Thomas–Fermi ions: a sharp edge for N < Z, no bound ion for N > Z

1. Beside the functional: the premises

Hartree atomic units are used (ħ = mₑ = e = 4πε₀ = 1). A fixed point nucleus of charge Z > 0 sits at the origin of otherwise empty space. The electrons are nonrelativistic and at zero temperature, exchange and correlation are omitted, and their number N > 0 is a continuous variable. Each volume element has the kinetic energy of a uniform gas with both spin states filled up to a wave number k. Its density is n = k³/(3π²) and its kinetic energy density is k⁵/(10π²). Eliminating k and adding the electrostatic energy gives

ℰ[n] = C∫n^(5/3) d³r − Z∫(n/r) d³r + ½∬ n(r)n(r′)/|r − r′| d³r d³r′,  (1)

with C = (3/10)(3π²)^(2/3). Call the three terms, signs included, T, V and J. A density is admissible if n ≥ 0 and both ∫n and ∫n^(5/3) are finite. E(N) is the infimum of ℰ over admissible densities with ∫n = N, and an ion is called bound if some density attains this infimum. All results below are statements about this model.

We use the existence theorem of Lieb and Simon: for admissible densities the terms of (1) are finite, and for finite Z and N the functional attains a minimum on the larger set ∫n ≤ N. Whether that minimiser contains all N electrons is decided in comment 7.

2. Beside "the energy is convex"

The function n^(5/3) is strictly convex, and V is linear in n. In Fourier space J is a quadratic form with the positive weight 4π/p², where p is the wave number, so J is convex. Hence for two different densities and 0 < θ < 1,

ℰ[θn₁ + (1 − θ)n₂] < θℰ[n₁] + (1 − θ)ℰ[n₂].

The mixture holds θN₁ + (1 − θ)N₂ electrons. Taking the infimum over n₁ and n₂ shows that E(N) is convex.

A minimiser at fixed N is unique, because the mean of two different ones would have a lower energy. A rotated minimiser is again a minimiser, so the minimiser is spherical.

3. Beside "extra electrons cannot raise the energy"

To any admissible n with N electrons add a uniform ball of radius L holding Δ electrons. Its self-repulsion is 3Δ²/(5L). Its potential is at most 3Δ/(2L) in magnitude, so its repulsion with n is at most 3NΔ/(2L). Its attraction to the nucleus lowers the energy. By Minkowski's inequality it raises (∫n^(5/3))^(3/5) by at most Δ(4πL³/3)^(−2/5). Every possible increase vanishes as L → ∞, and therefore

E(N + Δ) ≤ E(N) for Δ > 0.  (2)

4. Beside the Euler equation: the constraint n ≥ 0

Let Φ(r) = Z/r − ∫n(r′)/|r − r′| d³r′ be the electrostatic potential, so that an electron has potential energy −Φ. The functional derivative of (1) is

g(r) = ½(3π²n)^(2/3) − Φ.

At a minimum, moving a little charge from an occupied place to any other place must not lower ℰ. Thus g equals a constant μ where n > 0, and g ≥ μ where n = 0. The two conditions combine into

n = (2[μ + Φ]₊)^(3/2)/(3π²),  (3)

where [u]₊ is the larger of u and 0. The density vanishes wherever μ + Φ ≤ 0.

5. Beside "μ is the chemical potential"

Let n be a minimiser with N electrons and m any admissible density with N′. A convex functional lies above its tangent, so ℰ[m] ≥ ℰ[n] + ∫g(m − n) d³r. Since gn = μn and gm ≥ μm everywhere,

E(N′) ≥ E(N) + μ(N′ − N).  (4)

For an upper bound take the trial density (1 + ε)n. Its energy is (1 + ε)^(5/3)T + (1 + ε)V + (1 + ε)²J, whose derivative at ε = 0 is

(5/3)T + V + 2J = ∫gn d³r = μN.  (5)

With ε = (N′ − N)/N, the upper bound agrees with (4) to first order in N′ − N. Hence dE/dN = μ wherever a minimiser exists.

6. Beside "there are no negative ions"

Let Q(r) be the number of electrons of a minimiser inside radius r. Newton's shell theorem gives

Φ(r) = (Z − Q(r))/r − ∫ᵣ^∞ 4πs n(s) ds,  dΦ/dr = −(Z − Q(r))/r².  (6)

The integral lies between 0 and (N − Q(r))/r, so

(Z − N)/r ≤ Φ(r) ≤ (Z − Q(r))/r.  (7)

In particular Φ → 0 at infinity. Three consequences follow.

(a) μ ≤ 0. Otherwise (3) would make n tend to a positive constant, and N would be infinite.

(b) N ≤ Z. Suppose N > Z. The continuous function Q then reaches Z at some finite radius R. For r ≥ R, (7) gives Φ ≤ 0, and with (a), equation (3) gives n = 0. No electrons lie beyond R, so N = Q(R) = Z, a contradiction. No minimiser exists for N > Z.

(c) If N < Z, then μ < 0. With μ = 0, equations (3) and (7) would bound n from below by a positive multiple of r^(−3/2), whose integral over space diverges.

7. Beside the shape of E(N)

Take the minimiser on the set ∫n ≤ N from comment 1, and let it hold M electrons. M is positive, because a small multiple εn of any nonzero density has negative energy: the attraction is of order ε and the other terms are of higher order. This density also minimises ℰ at fixed M, so (a) to (c) apply with M in place of N. If M < N, it may be multiplied by 1 + ε with either sign of ε, and (5) then forces μ = 0.

For N ≤ Z, the case M < N would give both μ = 0 and, by (c), μ < 0. Thus M = N: positive ions and the neutral atom are bound. For N < Z, (4) with μ < 0 gives E(N′) > E(N) whenever N′ < N. Together with (2), this makes E strictly decreasing up to N = Z.

For N > Z, (b) gives M ≤ Z < N, so μ = 0, and (c) leaves M = Z. The minimiser on the larger set is the neutral atom, which therefore has μ = 0. It follows that E(N) ≥ E(Z), and with (2),

E(N) = E(Z) for N ≥ Z.  (8)

The infimum is approached by a neutral atom with the surplus spread over an ever larger ball, but it is not attained. The electron affinity E(Z) − E(Z + 1) of the model is zero.

8. Beside "a positive ion has a finite radius"

For N < Z we have Q < Z everywhere. By (6), Φ then falls strictly, from +∞ at the nucleus to 0 at infinity. Since −μ > 0, there is one radius r₀ at which Φ = −μ. By (3) the density is positive inside r₀ and zero outside. All N electrons lie within r₀, so Φ(r₀) = (Z − N)/r₀ and

μ = −(Z − N)/r₀.  (9)

Just inside the edge, (6) gives μ + Φ = (Z − N)(r₀ − r)/r₀² to first order. The density therefore goes to zero continuously, with leading term [2(Z − N)(r₀ − r)]^(3/2)/(3π²r₀³).

9. Beside the boundary condition at the edge

Put r = bx and μ + Φ = Zφ(x)/r, and let primes on φ denote derivatives in x. Inside the ion, Poisson's equation ∇²Φ = 4πn and (3) give

Zφ″/(b³x) = (4/(3π))(2Zφ/(bx))^(3/2).

The constants cancel if b = (9π²/(128Z))^(1/3), which leaves

φ″ = φ^(3/2)/√x,  φ(0) = 1,  φ(x₀) = 0,  r₀ = bx₀.  (10)

The condition at the origin expresses rΦ → Z. In these variables 4πr²n dr = Z√x φ^(3/2) dx, so integration by parts gives

N/Z = ∫₀^x₀ √x φ^(3/2) dx = ∫₀^x₀ xφ″ dx = x₀φ′(x₀) + 1.  (11)

The term xφ′ vanishes at the origin because φ″ is integrable there, which keeps φ′ finite. With the degree of ionisation q = 1 − N/Z, the result is

−x₀φ′(x₀) = q.  (12)

A neutral atom with an edge would have φ = φ′ = 0 there. The right side of the differential equation is Lipschitz in φ for x > 0, so the uniqueness theorem would give φ = 0 throughout, against φ(0) = 1. The neutral atom thus extends to infinity.

10. Beside the size of x₀

Since φ″ ≥ 0, φ lies below its chord and above its tangent at the edge. By (12), q(1 − x/x₀) ≤ φ ≤ 1 − x/x₀. Inserting these bounds in the first integral of (11), and using ∫₀¹ √t (1 − t)^(3/2) dt = π/16, gives

(16N/(πZ))^(2/3) ≤ x₀ ≤ (16N/(πZ))^(2/3)/q.  (13)

11. Beside an example: Fe¹⁶⁺ in the solar corona

Treat the coronal ion as isolated and in its ground state, with Z = 26 and N = 10. Then q = 0.615 and b = 0.299 bohr, and (13) places x₀ between 1.57 and 2.54.

To find x₀, set t = x/x₀, f(t) = φ(x) and λ = x₀^(3/2). Equations (10) and (11) become

d²f/dt² = λf^(3/2)/√t,  f(0) = 1,  f(1) = 0,  N/Z = λ∫₀¹ √t f^(3/2) dt.

Start from f = 1 − t, take λ from the last relation, solve the differential equation with its right side held fixed, and repeat. Each new f is written as 1 − t plus a combination of the five functions t^(j/2) − t, j = 3, …, 7, with the residual made orthogonal to them (Galerkin's method). Six rounds give x₀ = 2.17, the last changing it by less than one part in a thousand. The edge slope was not imposed; it comes out as −x₀φ′(x₀) = 0.617, within one per cent of q, as a check on (12).

The plot below shows this solution against t = x/x₀ for Z = 26 and N = 10, together with the chord 1 − t and the tangent q(1 − t) that gave the bounds (13). The solution stays between the two lines: it drops below the chord at the nucleus and joins the tangent near the edge, where almost all the electrons are already enclosed. It reaches zero with a finite slope, and there the density, proportional to (φ/x)^(3/2), ends.

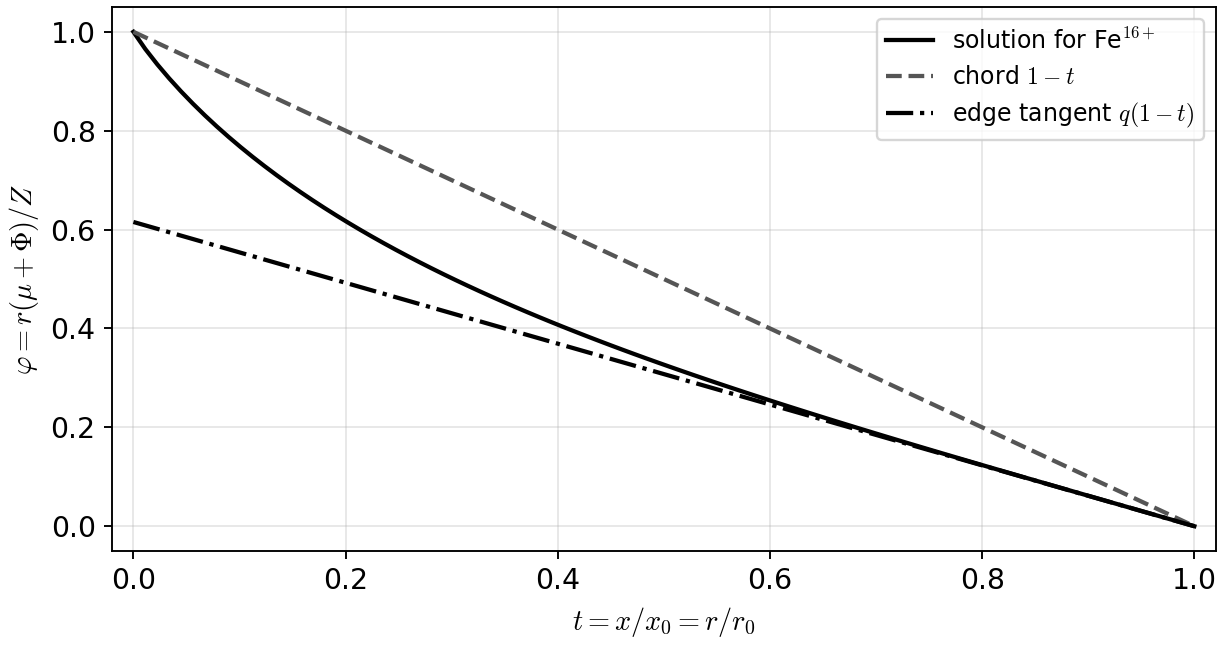

The model ion therefore ends at r₀ = 0.648 bohr = 0.343 Å, and (9) gives μ = −24.7 hartree = −672 eV. By (4) with N′ = N ∓ 1, removing one electron from this model Fe¹⁶⁺ costs at least 672 eV, and adding one releases at most that energy.